# Hubbard $U$ and Hund's $J$ from the spin-resolved kernel: a wrong attempt and its correction

## Problem

**Conventions.** The projector $\hat P$ spans three orthonormal 2p orbitals of one oxygen site in a model of anatase TiO$_2$. For spin $\sigma=\uparrow,\downarrow$, let $\hat\rho^\sigma$ be the Kohn–Sham density matrix and $\hat v^\sigma_{\rm Hxc}$ the Hartree plus exchange-correlation potential. The occupancy and the subspace-averaged potential are

$$n^\sigma=\mathrm{Tr}\,[\hat P\hat\rho^\sigma],\qquad v^\sigma=\frac{\mathrm{Tr}\,[\hat P\,\hat v^\sigma_{\rm Hxc}]}{\mathrm{Tr}\,\hat P}. \tag{1}$$

Potentials are potential energies of an electron, and occupancies are pure numbers. The total occupancy is $N=n^\uparrow+n^\downarrow$ and the moment is $M=n^\uparrow-n^\downarrow$.

A perturbation $\delta v^\sigma_{\rm ext}\hat P$ is applied, and the whole system relaxes to its new self-consistent ground state. In the minimum-tracking definition, the changes $\delta n^\sigma$ and $\delta v^\sigma$ are both taken between such ground states. In linear response they define the spin-resolved kernel:

$$\delta v^\sigma=\sum_{\sigma'}f_{\sigma\sigma'}\,\delta n^{\sigma'},\qquad f_{\sigma\sigma'}=\frac{\partial v^\sigma}{\partial n^{\sigma'}}. \tag{2}$$

Spins are collinear, and there is neither spin–orbit coupling nor a magnetic field. The reference state is a closed shell, which here means that it is spin-unpolarised; the 2p orbitals need not be full. Exchanging the spin labels leaves this state unchanged, so $f_{\uparrow\uparrow}=f_{\downarrow\downarrow}$ and $f_{\uparrow\downarrow}=f_{\downarrow\uparrow}$.

The interaction energy of the subspace is defined as the quadratic form

$$W=\frac12\sum_{\sigma\sigma'}f_{\sigma\sigma'}\,\delta n^\sigma\delta n^{\sigma'}=\frac12\sum_\sigma\delta v^\sigma\,\delta n^\sigma. \tag{3}$$

Because the kernel is symmetric, $\partial W/\partial(\delta n^\sigma)=\delta v^\sigma$. The parameters $U$ and $J$ are defined by

$$W=\tfrac12U\,(\delta N)^2-\tfrac12J\,(\delta M)^2, \tag{4}$$

so a positive $J$ means that forming a moment lowers $W$.

**Readings.** Run A applies the same potential $\alpha$ to both spins. Run B applies $+\beta$ to spin up and $-\beta$ to spin down. The responses in the table are assumed values, taken to lie in the linear regime. All numerical results below therefore belong to the model and are not values for real anatase.

| Run | $\delta v^\uparrow_{\rm ext}$ (eV) | $\delta v^\downarrow_{\rm ext}$ (eV) | $\delta n^\uparrow$ | $\delta n^\downarrow$ | $\delta v^\uparrow$ (eV) | $\delta v^\downarrow$ (eV) |
|---|---|---|---|---|---|---|
| A | $+0.12$ | $+0.12$ | $-0.005$ | $-0.005$ | $-0.08$ | $-0.08$ |
| B | $+0.08$ | $-0.08$ | $-0.0125$ | $+0.0125$ | $+0.02$ | $-0.02$ |

**Correction.** Each oxygen site carries the DFT+U term

$$E_U=\frac{U_{\rm eff}}{2}\sum_\sigma\mathrm{Tr}\left[\mathbf n^\sigma-(\mathbf n^\sigma)^2\right],\qquad U_{\rm eff}=U-J, \tag{5}$$

where $\mathbf n^\sigma$ is the $3\times3$ occupancy matrix of the site. The oxygen sites are equivalent and their subspaces are mutually orthogonal. For both spins $\mathbf n^\sigma$ is $p$ times the unit matrix, with an assumed $p=0.8$. The states at the valence and conduction band edges are non-degenerate apart from spin. Their total weights on the O 2p subspaces are assumed to be $w_v=0.9$ and $w_c=0.1$.

**Questions.**

- (a) Find $U$ and $J$.
- (b) Find $f_{\uparrow\uparrow}$ and $f_{\uparrow\downarrow}$.
- (c) Find $E_U$ per oxygen site, and the change $\Delta E_g$ of the Kohn–Sham gap to first order in $U_{\rm eff}$ at frozen density.

## Preliminary step for part (c)

Each of the six spin orbitals of a site contributes $\tfrac12U_{\rm eff}(p-p^2)$ to Eq. (5). The derivative of this contribution with respect to the occupancy of the orbital is the corrective potential $V$. Hence

$$E_U=3U_{\rm eff}\,p(1-p),\qquad V=U_{\rm eff}\left(\tfrac12-p\right). \tag{6}$$

By first-order perturbation theory, a state of weight $w$ on the O 2p subspaces shifts by $wV$. The gap changes by the shift of the conduction edge minus that of the valence edge:

$$\Delta E_g=(w_c-w_v)V=(w_v-w_c)\left(p-\tfrac12\right)U_{\rm eff}. \tag{7}$$

## The wrong attempt

**This attempt is wrong. One of its lines is faulty, and the results that depend on that line are false.**

*Line 1.* Run A has $\delta N=-0.0100$ and $\delta v^\uparrow+\delta v^\downarrow=-0.160$ eV, so

$$U=\frac12\,\frac{\delta v^\uparrow+\delta v^\downarrow}{\delta N}=8\ \text{eV}.$$

*Line 2.* The attempt builds $J$ in the same way, with differences in place of sums:

$$J_{\rm w}=\frac12\,\frac{\delta v^\uparrow-\delta v^\downarrow}{\delta M}\qquad\text{(wrong)}.$$

*Line 3.* Run B has $\delta M=-0.0250$ and $\delta v^\uparrow-\delta v^\downarrow=0.0400$ eV, so $J_{\rm w}=-0.800$ eV.

*Line 4.* The kernel elements come out as $f_{\uparrow\uparrow}=U-J_{\rm w}=8.80$ eV and $f_{\uparrow\downarrow}=U+J_{\rm w}=7.20$ eV.

*Line 5.* With $U_{\rm eff}=8.80$ eV, Eqs. (6) and (7) give $E_U=4.22$ eV and $\Delta E_g=2.11$ eV.

**Wrong answer:** $J=-0.800$ eV and a gap opening of $2.11$ eV.

A second form of the slip, also wrong, keeps the minus sign and drops the factor $1/2$. It takes $J$ to be the spin splitting per unit moment, $-(\delta v^\uparrow-\delta v^\downarrow)/\delta M=1.60$ eV.

## The symptom

**The interaction energy has the wrong sign.** The last expression in Eq. (3) gives $W$ directly from the readings, with no formula for $J$. In run B each $\delta v^\sigma$ is opposite in sign to its $\delta n^\sigma$, and

$$W_B=\tfrac12\left(\delta v^\uparrow\delta n^\uparrow+\delta v^\downarrow\delta n^\downarrow\right)=−0.250\ \text{meV}.$$

This run has $\delta N=0$, so Eq. (4) reduces to $W_B=-\tfrac12J(\delta M)^2$, and a negative $W_B$ requires a positive $J$. The attempt's $J_{\rm w}$ gives $W_B=+0.250$ meV instead. It makes the moment raise the interaction energy, while the readings show that the moment lowers it. The second form of the slip gives $-0.500$ meV, which has the right sign and twice the right size.

The sign test compares Eq. (4) at $\delta N=0$, the parabola $W=-\tfrac12J(\delta M)^2$, with the value $W_B$ that the readings give at $\delta M=-0.0250$. In the plot the attempt's parabola, with $J_{\rm w}=-0.800$ eV, opens upward, and that of the second form, with 1.60 eV, opens downward but twice as steeply as the readings allow. Only the parabola with $J=+0.800$ eV, the value derived below, passes through the point of run B.

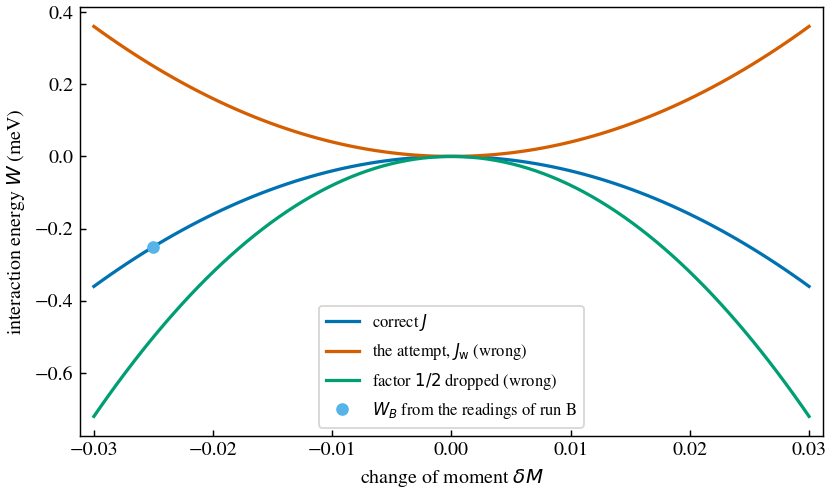

**The like-spin kernel contradicts the readings.** In linear response the runs can be superposed. Adding $0.40$ times run B to run A cancels the change of the spin-down occupancy. This combination, run C, has

$$\delta n^\uparrow=−0.0100,\qquad\delta n^\downarrow=0,$$

$$\delta v^\uparrow=−0.0720\ \text{eV},\qquad\delta v^\downarrow=−0.0880\ \text{eV}.$$

Equation (2) then gives each kernel element by a single division:

$$f_{\uparrow\uparrow}=\frac{\delta v^\uparrow}{\delta n^\uparrow}=7.20\ \text{eV},\qquad f_{\uparrow\downarrow}=\frac{\delta v^\downarrow}{\delta n^\uparrow}=8.80\ \text{eV}. \tag{8}$$

Line 4 has these two values interchanged. The second form of the slip gives $6.40$ eV and $9.60$ eV, so it fails this test too.

Run A cannot expose either form. It probes the sum $f_{\uparrow\uparrow}+f_{\uparrow\downarrow}$, and in line 4 this sum is $2U$ whatever value is inserted for $J$.

## The faulty line

The fault is in **line 2**. The replacement of sums by differences does give a curvature of $W$, namely $\partial^2W/\partial(\delta M)^2$. By Eq. (4) this curvature is $-J$, whereas the curvature with respect to $\delta N$ is $+U$. Line 2 therefore computes $-J$ and calls it $J$. Line 1 is correct, and lines 3 to 5 apply correct operations to the wrong formula.

The two parts of the prefactor $-1/2$ have separate origins. The minus sign comes from the convention in Eq. (4). The factor $1/2$ comes from the change of variables: a moment $\delta M$ at fixed $N$ moves $\delta M/2$ electrons from spin down to spin up.

## The mended derivation

**Step 1: change variables.** The definitions of $N$ and $M$ invert to

$$\delta n^\uparrow=\tfrac12(\delta N+\delta M),\qquad\delta n^\downarrow=\tfrac12(\delta N-\delta M). \tag{9}$$

With $\partial W/\partial(\delta n^\sigma)=\delta v^\sigma$, the chain rule gives

$$\frac{\partial W}{\partial(\delta N)}=\tfrac12\left(\delta v^\uparrow+\delta v^\downarrow\right),\qquad\frac{\partial W}{\partial(\delta M)}=\tfrac12\left(\delta v^\uparrow-\delta v^\downarrow\right).$$

**Step 2: compare with the definition.** By Eq. (4) the same two derivatives equal $U\,\delta N$ and $-J\,\delta M$. The minimum-tracking parameters are therefore

$$\boxed{U=\frac12\,\frac{d(v^\uparrow+v^\downarrow)}{dN},\qquad J=-\frac12\,\frac{d(v^\uparrow-v^\downarrow)}{dM}} \tag{10}$$

**Step 3: insert the kernel.** For the closed shell, Eq. (2) reads

$$\delta v^\uparrow=f_{\uparrow\uparrow}\,\delta n^\uparrow+f_{\uparrow\downarrow}\,\delta n^\downarrow,\qquad\delta v^\downarrow=f_{\uparrow\downarrow}\,\delta n^\uparrow+f_{\uparrow\uparrow}\,\delta n^\downarrow.$$

The sum and the difference of these equations are

$$\delta v^\uparrow+\delta v^\downarrow=(f_{\uparrow\uparrow}+f_{\uparrow\downarrow})\,\delta N,\qquad\delta v^\uparrow-\delta v^\downarrow=(f_{\uparrow\uparrow}-f_{\uparrow\downarrow})\,\delta M. \tag{11}$$

The sum contains no $\delta M$ and the difference contains no $\delta N$. Thus $W$ has no term in $\delta N\,\delta M$, as Eq. (4) requires, and any run in which both $N$ and $M$ change yields both parameters. Substituting Eq. (11) into Eq. (10) gives

$$\boxed{U=\tfrac12\left(f_{\uparrow\uparrow}+f_{\uparrow\downarrow}\right),\qquad J=\tfrac12\left(f_{\uparrow\downarrow}-f_{\uparrow\uparrow}\right)} \tag{12}$$

**Step 4: invert.** Subtracting and adding the two relations in Eq. (12) gives

$$\boxed{f_{\uparrow\uparrow}=U-J,\qquad f_{\uparrow\downarrow}=U+J} \tag{13}$$

The parameter $U_{\rm eff}$ of Eq. (5) is thus the like-spin kernel element. Reversing the sign of $J$ interchanges the two elements, which accounts for the symptom in line 4. Equations (11) to (13) rest on linear response, collinear spins and a reference state that is symmetric under exchange of the spin labels.

**Answers.**

(a) Run A gives $U=8$ eV, and run B gives $J=+0.800$ eV.

(b) Equation (13) gives $f_{\uparrow\uparrow}=7.20$ eV and $f_{\uparrow\downarrow}=8.80$ eV, in agreement with the direct values of Eq. (8).

(c) With $U_{\rm eff}=7.20$ eV, the corrective potential is $V=-2.16$ eV. The energy is $E_U=3.46$ eV per oxygen site, and the gap opens by $\Delta E_g=1.73$ eV.

**Check on the induced moment.** Define $\chi_0$ as the ratio of $\delta n^\sigma$ to the change of the averaged Kohn–Sham potential, $\delta v^\sigma_{\rm ext}+\delta v^\sigma$. Both runs of the model give $\chi_0=-0.125\ \text{eV}^{-1}$. In run B, $\delta M=2\,\delta n^\uparrow$ and, by Eq. (10), $\delta v^\uparrow=-J\,\delta M$. Hence $\delta M=2\chi_0(\beta-J\,\delta M)$, which solves to

$$\delta M=\frac{2\chi_0\beta}{1+2\chi_0J}. \tag{14}$$

The mended $J$ returns $\delta M=-0.0250$, the value read in run B. Its magnitude exceeds that of the value without interaction, $2\chi_0\beta=-0.0200$, because the denominator lies between 0 and 1.

## The size of the error

Write the value obtained with a faulty prefactor as $J_\lambda=\lambda J$. A missing minus sign has $\lambda=-1$, a missing $1/2$ has $\lambda=2$, and both together have $\lambda=-2$. Since $U$ is unaffected, the error of $U_{\rm eff}$, taken as wrong minus correct, is

$$(U-J_\lambda)-(U-J)=(1-\lambda)J. \tag{15}$$

For $J\neq0$ this vanishes at $\lambda=1$ and at no other value, so the comparison with $f_{\uparrow\uparrow}$ in Eq. (8) detects every wrong prefactor. By Eqs. (6) and (7), $E_U$, $V$ and $\Delta E_g$ are proportional to $U_{\rm eff}$ at frozen density. All three share its relative error,

$$\epsilon=\frac{(1-\lambda)J}{U-J}. \tag{16}$$

For the model O 2p subspace the results are as follows.

| Quantity | Correct | Minus sign missing | Factor $1/2$ missing | Both missing |
|---|---|---|---|---|
| $\lambda$ | $1$ | $-1$ | $2$ | $-2$ |
| $J_\lambda$ (eV) | $0.800$ | $-0.800$ | $1.60$ | $-1.60$ |
| $U_{\rm eff}$ (eV) | $7.20$ | $8.80$ | $6.40$ | $9.60$ |
| $E_U$ per oxygen site (eV) | $3.46$ | $4.22$ | $3.07$ | $4.61$ |
| $\Delta E_g$ (eV) | $1.73$ | $2.11$ | $1.54$ | $2.30$ |
| $\epsilon$ (%) | $0$ | $+22.2$ | $-11.1$ | $+33.3$ |
| $\delta M$ from Eq. (14) | $-0.0250$ | $-0.0167$ | $-0.0333$ | $-0.0143$ |

The missing minus sign makes $U_{\rm eff}$ too large by $2J=1.60$ eV. It overstates $E_U$ by $0.768$ eV per oxygen site and the gap opening by $0.384$ eV. It also makes the magnitude of the induced moment smaller than $|2\chi_0\beta|$, so that the interaction appears to screen a spin perturbation which it in fact enhances in the model.

The missing factor $1/2$ makes $U_{\rm eff}$ too small by $J=0.800$ eV and understates the gap opening by $0.192$ eV. Its error in $U_{\rm eff}$, $E_U$ and $\Delta E_g$ is half as large as that of the missing minus sign, and opposite in direction.